## Conventions

One internuclear distance $R$ with reduced mass $M$ and electron coordinates $r$ have the Hamiltonian

$$H=-\frac{\hbar^2}{2M}\frac{\partial^2}{\partial R^2}+H_e(R),$$

where $H_e$ acts on $r$ and depends on $R$ as a parameter. The bound state $\Psi(r,R)$ is real. Brackets $\langle\cdot|\cdot\rangle$ integrate over $r$ alone, and a prime means $\partial/\partial R$ at fixed $r$. The Born-Huang expansion is $\Psi=\sum_k\chi_k(R)\,\varphi_k(r;R)$, with real orthonormal eigenstates $\varphi_k$ of $H_e(R)$.

The exact factorisation writes the same state as one product, $\Psi=\chi(R)\,\Phi(r;R)$, with $\langle\Phi|\Phi\rangle=1$ at every $R$ and the sign choice $\chi\ge 0$.

## Problem 1: One amplitude and one potential

Express $\chi$ through the components $\chi_k$. Find the potential $\varepsilon(R)$ in which $\chi$ moves, wherever $\chi>0$.

**Solution.** Integrating $\Psi^2$ over $r$ gives $\chi^2$ from the product and $\sum_k\chi_k^2$ from the expansion. Hence

$$\chi=\sqrt{\textstyle\sum_k\chi_k^2}.$$

This amplitude vanishes at a point only if all components vanish there. A node of one component is therefore lifted by any other component that is nonzero at the same $R$.

Now project $H\chi\Phi=E\chi\Phi$ onto $\Phi$. Differentiating $\langle\Phi|\Phi\rangle=1$ once gives $\langle\Phi|\Phi'\rangle=0$, and differentiating again gives $\langle\Phi|\Phi''\rangle=-\langle\Phi'|\Phi'\rangle$. The result is

$$-\frac{\hbar^2}{2M}\chi''+\varepsilon\chi=E\chi,\qquad
\varepsilon=\langle\Phi|H_e|\Phi\rangle+\frac{\hbar^2}{2M}\langle\Phi'|\Phi'\rangle .$$

Solving the first equation for the potential gives a form that needs the amplitude alone:

$$\varepsilon-E=\frac{\hbar^2}{2M}\,\frac{\chi''}{\chi}.$$

## Problem 2: The spike at a lifted node

Let $x$ be the distance from a node of the dominant component. Near it take $\chi_1=ax$ and $\chi_2=b$, with constants $a,b>0$ and no other components. Find $\varepsilon-E$, its height, its full width at half maximum and its area.

**Solution.** The amplitude is $\chi=\sqrt{a^2x^2+b^2}$. Its derivatives are

$$\chi'=\frac{a^2x}{\chi},\qquad
\chi''=\frac{a^2}{\chi}-\frac{a^4x^2}{\chi^3}=\frac{a^2b^2}{\chi^3}.$$

Division by $\chi$ gives the barrier

$$B(x)=\varepsilon-E=\frac{\hbar^2}{2M}\,\frac{a^2b^2}{(a^2x^2+b^2)^2}.$$

- **Height.** At $x=0$, $B(0)=\hbar^2a^2/(2Mb^2)$.
- **Width.** With $s=ax/b$ the profile is $B(0)/(1+s^2)^2$. It falls to one half at $s^2=\sqrt2-1$, so the full width is $2\sqrt{\sqrt2-1}\;b/a$, which is 1.29 times $b/a$.
- **Area.** Since $\int_{-\infty}^{\infty}ds/(1+s^2)^2=\pi/2$,

$$\int_{-\infty}^{\infty}B\,dx=\frac{\hbar^2a^2}{2Mb^2}\cdot\frac ba\cdot\frac\pi2=\frac{\pi\hbar^2a}{4Mb}.$$

The single length $w=b/a$ fixes all three quantities once $M$ is given.

The amplitude $\chi$ stays positive where the component $\chi_1$ passes through zero, and the barrier $B$ peaks at that same point. Both amplitudes are plotted in units of $b$ and the barrier in units of $B(0)$, against $s=ax/b$, so the curves hold for any constants $a,b>0$.

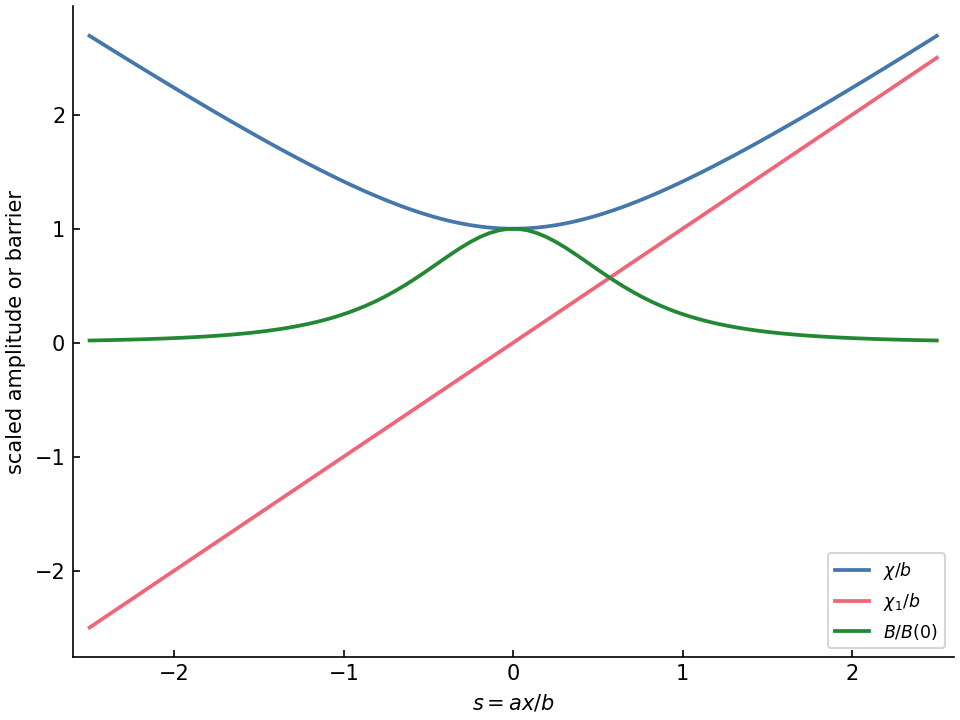

## Problem 3: What the electrons do at the spike

Suppose that the two electronic states do not depend on $R$ across the spike and that the linear forms of Problem 2 hold there. Show that the whole barrier comes from the term with $\langle\Phi'|\Phi'\rangle$.

**Solution.** Write $\chi_1=\chi\cos\theta$ and $\chi_2=\chi\sin\theta$, so that $\Phi=\cos\theta\,\varphi_1+\sin\theta\,\varphi_2$. For fixed states $\langle\Phi'|\Phi'\rangle=\theta'^2$, and

$$\theta'=\frac{\chi_1\chi_2'-\chi_2\chi_1'}{\chi^2}=-\frac{ab}{a^2x^2+b^2}.$$

Thus $\hbar^2\theta'^2/(2M)$ equals $B(x)$.

The other term is constant. In fixed states the component equations are

$$-\frac{\hbar^2}{2M}\chi_k''+\sum_l\langle\varphi_k|H_e|\varphi_l\rangle\chi_l=E\chi_k.$$

Both $\chi_k''$ vanish for the linear forms. Multiplying by $\chi_k$, summing over $k$ and dividing by $\chi^2$ gives $\langle\Phi|H_e|\Phi\rangle=E$.

As $x$ runs from far left to far right, $\theta$ falls from $\pi$ to $0$. The electronic factor turns from $-\varphi_1$ through $\varphi_2$ to $\varphi_1$. The sign change that $\chi_1$ had at its node now sits in $\Phi$, and the barrier is the kinetic price of this rapid turn.

## Problem 4: A diverging area with a finite effect

Let $b\to0$ at fixed $a$ and $M$. Compare the area of $B$ with the integrals of $B\chi$ and $B\chi^2$, using the local forms for all $x$.

**Solution.** The height grows as $1/b^2$ and the width shrinks as $b$, so the area diverges as $1/b$. The integral that enters the equation for $\chi$ is

$$\int_{-\infty}^{\infty}B\chi\,dx=\frac{\hbar^2}{2M}\big[\chi'\big]_{-\infty}^{\infty}=\frac{\hbar^2a}{M},$$

because $\chi'$ rises from $-a$ to $a$. It does not depend on $b$: the spike reverses the slope of $\chi$. The contribution to the energy expectation value is

$$\int_{-\infty}^{\infty}B\chi^2\,dx=\frac{\hbar^2}{2M}\int_{-\infty}^{\infty}\frac{a^2b^2}{a^2x^2+b^2}\,dx=\frac{\pi\hbar^2ab}{2M},$$

which vanishes with $b$. In the limit, $\chi$ becomes $a|x|$.

## Problem 5: The g-u coupling of an HD⁺ model

Consider a model HD⁺ ion in a hydrogen-deuterium plasma. Its nuclear axis has a fixed direction $z$, pointing from D to H. The electron position is measured from the centre of mass of the nuclei, with electron reduced mass $m$, and $M$ becomes $\mu=m_Hm_D/(m_H+m_D)$, where $m_H$ and $m_D$ are the nuclear masses. Keep the lowest even state $\varphi_g$ and odd state $\varphi_u$, with energies $V_g$ and $V_u=V_g+\Delta$. Find $d=\langle\varphi_g|\varphi_u'\rangle$.

**Solution.** The proton sits at $z=m_DR/(m_H+m_D)$ and the deuteron at $z=-m_HR/(m_H+m_D)$. Their midpoint lies at $\lambda R$, where

$$\lambda=\frac{m_D-m_H}{2(m_D+m_H)}.$$

The two nuclear charges are equal, so $\varphi_g$ and $\varphi_u$ have definite parity about this midpoint. They depend on $R$ in two ways: through their shape, and through the argument $z-\lambda R$. The change of shape keeps the parity and gives no g-u element. The shift gives

$$d=-\lambda\,\langle\varphi_g|\partial_z|\varphi_u\rangle .$$

From $[H_e,z]=-(\hbar^2/m)\,\partial_z$, taken between the two eigenstates, $\langle\varphi_g|\partial_z|\varphi_u\rangle=m\Delta z_{gu}/\hbar^2$ with $z_{gu}=\langle\varphi_g|z|\varphi_u\rangle$. Therefore

$$d=-\frac{\lambda m\Delta z_{gu}}{\hbar^2}.$$

Equal nuclear masses give $\lambda=0$ and no coupling.

## Problem 6: The odd component at the node of $v=1$

Let $V_g$ be harmonic with frequency $\omega$, let $\Delta>\hbar\omega$ and $d$ be constant, and let $\varphi_u'=d\varphi_g$, $\varphi_g'=-d\varphi_u$. Choose the phases so that $z_{gu}>0$. To first order in $d$, find $w=b/a$ for $v=1$.

**Solution.** The dominant component is $\chi_g=ax\,e^{-x^2/(2\ell^2)}$ with $\ell^2=\hbar/(\mu\omega)$ and $x$ measured from the minimum of $V_g$. Projecting the full equation onto $\varphi_u$ gives, to first order,

$$\left(-\frac{\hbar^2}{2\mu}\frac{d^2}{dx^2}+V_g+\Delta-E\right)\chi_u=-\frac{\hbar^2d}{\mu}\,\chi_g'.$$

The derivative $\chi_g'$ contains the oscillator states $v=0$ and $v=2$:

$$\chi_g'=a\left[\frac12+\left(\frac12-\frac{x^2}{\ell^2}\right)\right]e^{-x^2/(2\ell^2)}.$$

On these two parts the operator on the left equals $\Delta-\hbar\omega$ and $\Delta+\hbar\omega$. Hence

$$\chi_u=-\frac{\hbar^2da}{\mu}\left[\frac{1/2}{\Delta-\hbar\omega}+\frac{1/2-x^2/\ell^2}{\Delta+\hbar\omega}\right]e^{-x^2/(2\ell^2)}.$$

At $x=0$ the two parts have equal numerators, and $b=\chi_u(0)$. Inserting $d$ from Problem 5,

$$w=\frac ba=\lambda\,\frac m\mu\,z_{gu}\,\frac{\Delta^2}{\Delta^2-(\hbar\omega)^2}.$$

The curvature of $\chi_u$ adds a term to the height. At the node $\chi_g=0$ and $\chi_u'=0$, so

$$\varepsilon(0)-E=\frac{\hbar^2}{2\mu}\left[\frac1{w^2}+\frac{\chi_u''(0)}{b}\right]
=\frac{\hbar^2}{2\mu w^2}-\frac32\hbar\omega+\frac{(\hbar\omega)^2}{\Delta}.$$

## Problem 7: The spike in numbers

Use the nuclear masses $m_H=$ 1.0073 amu and $m_D=$ 2.0136 amu. The model parameters are assumed: $z_{gu}=$ 0.6 Å, $\Delta=$ 10 eV and $\hbar\omega=$ 0.2 eV. Evaluate the spike for $v=1$ and check the local forms.

**Solution.** The masses give $\lambda=$ 0.167 and $m/\mu=$ 8.17 × 10⁻⁴. The formulas of Problems 2 and 6 then yield:

| Quantity | Formula | Model value |
|---|---|---|
| Length $w$ | $b/a$ | 0.00817 pm |
| Full width at half maximum | $2\sqrt{\sqrt2-1}\,w$ | 0.0105 pm |
| Height | $\hbar^2/(2\mu w^2)$ | 4.67 × 10⁵ eV |
| Area | $\pi\hbar^2/(4\mu w)$ | 59.9 eV Å |

**Check of the premises.** The oscillator length is $\ell=$ 17.6 pm, so $w/\ell=$ 4.63 × 10⁻⁴. Expanding $\chi_u$ to second order, its relative change over a distance $w$ is $(w/\ell)^2(3-2\hbar\omega/\Delta)/2$, or 3.17 × 10⁻⁷. The constant $b$ therefore holds across the spike. The curvature term changes the height by −0.296 eV, less than one part in 1.00 × 10⁵ of it. The coupling measured on the oscillator scale is $|d|\ell=$ 0.0231.

**Lifted node.** The maximum of $\chi_g^2$ is $a^2\ell^2/e$, at $|x|=\ell$. The density left at the node is $b^2$, a fraction $e\,w^2/\ell^2=$ 5.82 × 10⁻⁷ of that maximum.

**Energy.** Normalising $\chi_g$ gives $a^2=2/(\sqrt\pi\,\ell^3)$. The integral of $B\chi^2$ from Problem 4 becomes $\pi\hbar^2a^2w/(2\mu)=$ 0.164 meV. The tall spike contributes this small energy because $\chi^2$ is smallest where $B$ is largest.

**Two adiabatic limits.** Inserting $w$ into the area gives

$$\int_{-\infty}^{\infty}B\,dx=\frac{\pi\hbar^2}{4\lambda m z_{gu}}\left[1-\frac{(\hbar\omega)^2}{\Delta^2}\right].$$

If $\lambda\to0$ at fixed $\mu$, then $b\to0$ and the area diverges, as in Problem 4. If instead both nuclear masses grow in a fixed ratio, with $z_{gu}$, $\Delta$ and the force constant fixed, then $\hbar\omega\to0$ and $m\to m_e$. The width then shrinks as $1/\mu$ and the height grows as $\mu$, while the area tends to the finite value $\pi\hbar^2/(4\lambda m_e z_{gu})$. The area of the spike thus depends on how the adiabatic limit is taken.